\section*{Breakdown and resistance exponents of a unipolar drift region}

\subsection*{Problem}

A uniformly doped n-type drift region of the 4H-SiC kind is held at $450\,\mathrm{K}$. Its effective ionisation coefficient is $\alpha(E)=AE^n$ with $n>1$. The prefactor $A$ is to be refitted to one breakdown reading at this temperature. Show that at breakdown
\begin{equation}
E_m\propto N^{1/(n+1)},\qquad V\propto N^{-(n-1)/(n+1)},\qquad R\propto V^{(2n+1)/(n-1)},
\label{eq:claim}
\end{equation}
and find the design values for a breakdown voltage of $3300\,\mathrm{V}$.

The reading, set for this exercise, is $V_0=1800\,\mathrm{V}$ at a doping $N_0=10^{16}\,\mathrm{cm^{-3}}$. The model uses an assumed exponent $n=7$, an assumed relative permittivity $10$ and an assumed electron mobility $\mu=400\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$. The numerical results therefore belong to the model.

\subsection*{Conventions and governing equations}

The coordinate $x$ runs from the blocking junction at $x=0$ into the drift region, and $E$ is the magnitude of the field. The junction is abrupt and one-sided, so the whole potential drop $V$, built-in part included, lies across the drift region. All donors are ionised, $q$ is the elementary charge and $\varepsilon$ is the permittivity. Depletion ends at $x=W$, which is also the length of the drift region at breakdown. Hence
\begin{equation}
\frac{dE}{dx}=-\frac{qN}{\varepsilon},\qquad E(0)=E_m,\qquad E(W)=0 .
\label{eq:poisson}
\end{equation}
Breakdown is defined by the ionisation integral
\begin{equation}
\int_0^W A\,E(x)^n\,dx=1 .
\label{eq:bd}
\end{equation}
In the conducting state the full length $W$ carries electrons of density $N$. Its resistance times area is
\begin{equation}
R=\frac{W}{q\mu N}.
\label{eq:R}
\end{equation}
Along the family of designs, $A$, $n$, $\mu$ and $\varepsilon$ are fixed while $N$ varies.

\subsection*{Derivation 1: direct integration}

\textbf{Field and width.} Integrating (\ref{eq:poisson}) gives the triangular profile
\begin{equation}
E(x)=E_m\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon E_m}{qN}.
\label{eq:tri}
\end{equation}
The area under the triangle is the voltage:
\begin{equation}
V=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.
\label{eq:V}
\end{equation}

\textbf{Breakdown field.} With $u=1-x/W$ and $dx=-W\,du$, condition (\ref{eq:bd}) becomes
\begin{equation}
A E_m^n W\int_0^1u^n\,du=\frac{A E_m^nW}{n+1}=1 .
\label{eq:int}
\end{equation}
Inserting $W$ from (\ref{eq:tri}) gives
\begin{equation}
E_m=\left[\frac{(n+1)qN}{A\varepsilon}\right]^{1/(n+1)} .
\label{eq:Em}
\end{equation}
This is the first relation in (\ref{eq:claim}).

\textbf{Breakdown voltage.} Substituting (\ref{eq:Em}) into (\ref{eq:V}) gives
\begin{equation}
V=\frac{\varepsilon}{2qN}\left[\frac{(n+1)qN}{A\varepsilon}\right]^{2/(n+1)} .
\end{equation}
The exponent of $N$ is $2/(n+1)-1=-(n-1)/(n+1)$, which is the second relation.

\textbf{Resistance.} To express $R$ through $V$, solve (\ref{eq:V}) for $W$ in terms of $V$ and $E_m$, and insert the result into (\ref{eq:int}):
\begin{equation}
2AV E_m^{\,n-1}=n+1,\qquad
E_m=\left(\frac{n+1}{2AV}\right)^{1/(n-1)} .
\label{eq:EmV}
\end{equation}
From (\ref{eq:tri}), $qN=\varepsilon E_m/W$. Equation (\ref{eq:R}) then becomes
\begin{equation}
R=\frac{W^2}{\varepsilon\mu E_m}=\frac{4V^2}{\varepsilon\mu E_m^3}
=\frac{4V^2}{\varepsilon\mu}\left(\frac{2AV}{n+1}\right)^{3/(n-1)} .
\label{eq:RV}
\end{equation}
The exponent of $V$ is
\begin{equation}
2+\frac{3}{n-1}=\frac{2n+1}{n-1},
\end{equation}
which is the third relation. For $n=7$ it equals $2.50$.

The condition $n>1$ enters at (\ref{eq:EmV}). For $n=1$ that equation reads $V=1/A$ at every doping, so $V$ cannot select a design. For $n>1$, $V$ falls steadily as $N$ rises, and each $V$ fixes one $N$ and one $R$.

\textbf{Refitting the prefactor.} Equation (\ref{eq:V}) gives the peak field of the reading, $E_{m0}=(2qN_0V_0/\varepsilon)^{1/2}$. Putting this into (\ref{eq:EmV}) yields
\begin{equation}
A=\frac{n+1}{2V_0}\left(\frac{\varepsilon}{2qN_0V_0}\right)^{(n-1)/2}.
\label{eq:fit}
\end{equation}
Expressed at the reference field $E_1=100\,\mathrm{V\,\mu m^{-1}}$, the refitted coefficient is $AE_1^n=8.04\,\mathrm{cm^{-1}}$.

\textbf{Design values.} Equations (\ref{eq:EmV}), (\ref{eq:V}), (\ref{eq:tri}) and (\ref{eq:RV}) give in turn the field, width, doping and resistance:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Reading & Design \\
\hline
$V$ ($\mathrm{V}$) & $1800$ & $3300$ \\
$E_m$ ($\mathrm{V\,\mu m^{-1}}$) & $255$ & $231$ \\
$W$ ($\mathrm{\mu m}$) & $14.1$ & $28.6$ \\
$N$ ($\mathrm{cm^{-3}}$) & $10^{16}$ & $4.46 \times 10^{15}$ \\
$R$ ($\mathrm{\Omega\,mm^2}$) & $0.220$ & $1.00$ \\
\hline
\end{tabular}
\end{center}

\textbf{Effect of a refit.} Multiplying $A$ by a factor $r$ at fixed $V$ and $\mu$ multiplies $R$ by $r^{3/(n-1)}$, according to (\ref{eq:RV}). For $n=7$ the exponent of $r$ is $0.500$. The refit moves the resistance line and leaves its exponent unchanged.

The plot below shows $R$ against $V$ on logarithmic axes for the fitted $A$ ($r=1$) and for $A$ multiplied by $r=4$ and $r=1/4$, with $n=7$, relative permittivity $10$ and $\mu=400\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$ held fixed. The three lines are parallel, with the common slope $2.50$, so a change of $A$ shifts $R$ by the same factor at every voltage. The reading and the design both lie on the line $r=1$.

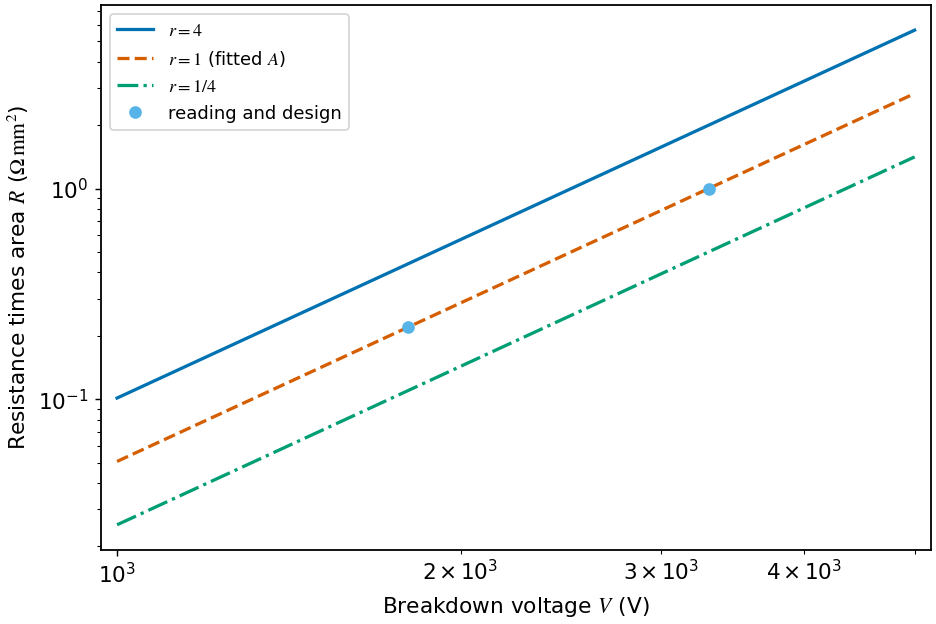

\subsection*{Derivation 2: similarity of breakdown states}

This derivation starts again from (\ref{eq:poisson})--(\ref{eq:R}). It neither solves for the field profile nor evaluates the ionisation integral.

\textbf{One breakdown state for each doping.} At fixed $N$, raising $E_m$ raises $E(x)$ at every depleted point and lengthens the depleted region. The left side of (\ref{eq:bd}) therefore increases strictly and continuously with $E_m$. It starts from zero. It also grows without bound, because the field slope is fixed: as $E_m$ increases, the field over any fixed interval next to the junction increases without bound. The integral thus equals 1 at one value of $E_m$.

\textbf{Scaling a state.} Let $E(x)$, with width $W$, be the breakdown state at doping $N$. For any $\kappa>0$ choose
\begin{equation}
\lambda=\kappa^{-n},\qquad
\tilde E(x)=\kappa\,E(x/\lambda),\qquad \tilde W=\lambda W .
\label{eq:scale}
\end{equation}
The new field vanishes at $\tilde W$, and its slope is
\begin{equation}
\frac{d\tilde E}{dx}=-\frac{\kappa}{\lambda}\frac{qN}{\varepsilon}
=-\frac{q\tilde N}{\varepsilon},\qquad
\tilde N=\kappa^{n+1}N .
\label{eq:Ntilde}
\end{equation}
It therefore satisfies (\ref{eq:poisson}) for the doping $\tilde N$. With $x=\lambda s$, its ionisation integral is
\begin{equation}
\int_0^{\tilde W}A\tilde E^n\,dx
=\kappa^n\lambda\int_0^WA\,E(s)^n\,ds=1 .
\label{eq:inv}
\end{equation}
The scaled field is consequently the breakdown state at $\tilde N$. As $\kappa$ runs over the positive numbers, $\tilde N$ takes every positive value, so the scaling reaches every doping.

\textbf{Reading off the exponents.} The peak field, the voltage $\int E\,dx$ and the resistance (\ref{eq:R}) transform as
\begin{equation}
\frac{\tilde E_m}{E_m}=\kappa,\qquad
\frac{\tilde V}{V}=\kappa\lambda=\kappa^{-(n-1)},\qquad
\frac{\tilde R}{R}=\frac{\lambda}{\kappa^{n+1}}=\kappa^{-(2n+1)} .
\label{eq:ratios}
\end{equation}
From (\ref{eq:Ntilde}), $\kappa=(\tilde N/N)^{1/(n+1)}$. The first two ratios become
\begin{equation}
\frac{\tilde E_m}{E_m}=\left(\frac{\tilde N}{N}\right)^{1/(n+1)},\qquad
\frac{\tilde V}{V}=\left(\frac{\tilde N}{N}\right)^{-(n-1)/(n+1)} .
\end{equation}
Since $n>1$, the voltage ratio can be solved for $\kappa$, giving $\kappa=(\tilde V/V)^{-1/(n-1)}$. The last ratio in (\ref{eq:ratios}) then gives
\begin{equation}
\frac{\tilde R}{R}=\left(\frac{\tilde V}{V}\right)^{(2n+1)/(n-1)} .
\label{eq:simR}
\end{equation}
All three relations in (\ref{eq:claim}) are recovered.

\textbf{Application to the reading.} The voltage ratio is $1.83$, so $\kappa=0.904$. Equation (\ref{eq:simR}) gives a resistance ratio of $4.55$, in agreement with the two resistances in the table. This ratio needs $n$ but no value of $A$, $\varepsilon$ or $\mu$.

\subsection*{What each route assumes}

\textbf{Both routes} assume one-dimensional Poisson electrostatics with constant $\varepsilon$, full donor ionisation, breakdown condition (\ref{eq:bd}), and a drift region that ends where depletion ends at breakdown. They require the same $A$ and $n$ for all designs compared, over all fields from zero to the largest $E_m$ involved. The temperature is the same throughout.

The resistance exponent also assumes constant mobility. If instead $\mu\propto N^{-s}$ with constant $s$, then $R\propto W/N^{1-s}$. The last ratio in (\ref{eq:ratios}) acquires the factor $\kappa^{s(n+1)}$, and the result changes to
\begin{equation}
R\propto V^{[\,2n+1-s(n+1)\,]/(n-1)} .
\end{equation}
The exponents of $E_m$ and $V$ in $N$ do not involve $\mu$ and remain as they were.

\textbf{Derivation 1} assumes uniform doping in order to obtain the triangle (\ref{eq:tri}). The triangle supplies the factor $1/2$ in the voltage and the factor $1/(n+1)$ in the ionisation integral. In return, the route yields absolute values and the refit formula (\ref{eq:fit}).

\textbf{Derivation 2} assumes that breakdown selects one state for each doping, which was shown above from monotonicity, and that $\alpha$ is homogeneous of degree $n$ in the field. It yields ratios, so one reference state must be supplied to obtain absolute values.

Uniform doping is not essential to the scaling. For a positive profile $N(x)$, take $\tilde N(x)=\kappa^{n+1}N(x/\lambda)$. The scaled field again satisfies Poisson's equation and (\ref{eq:inv}), and monotonicity in $E_m$ again excludes a second breakdown state. With $R=\int_0^W dx/(q\mu N)$, the ratios (\ref{eq:ratios}) are unchanged. The exponents therefore hold along any family of doping profiles related by this scaling, while the numerical prefactors of Derivation 1 belong to the triangular field.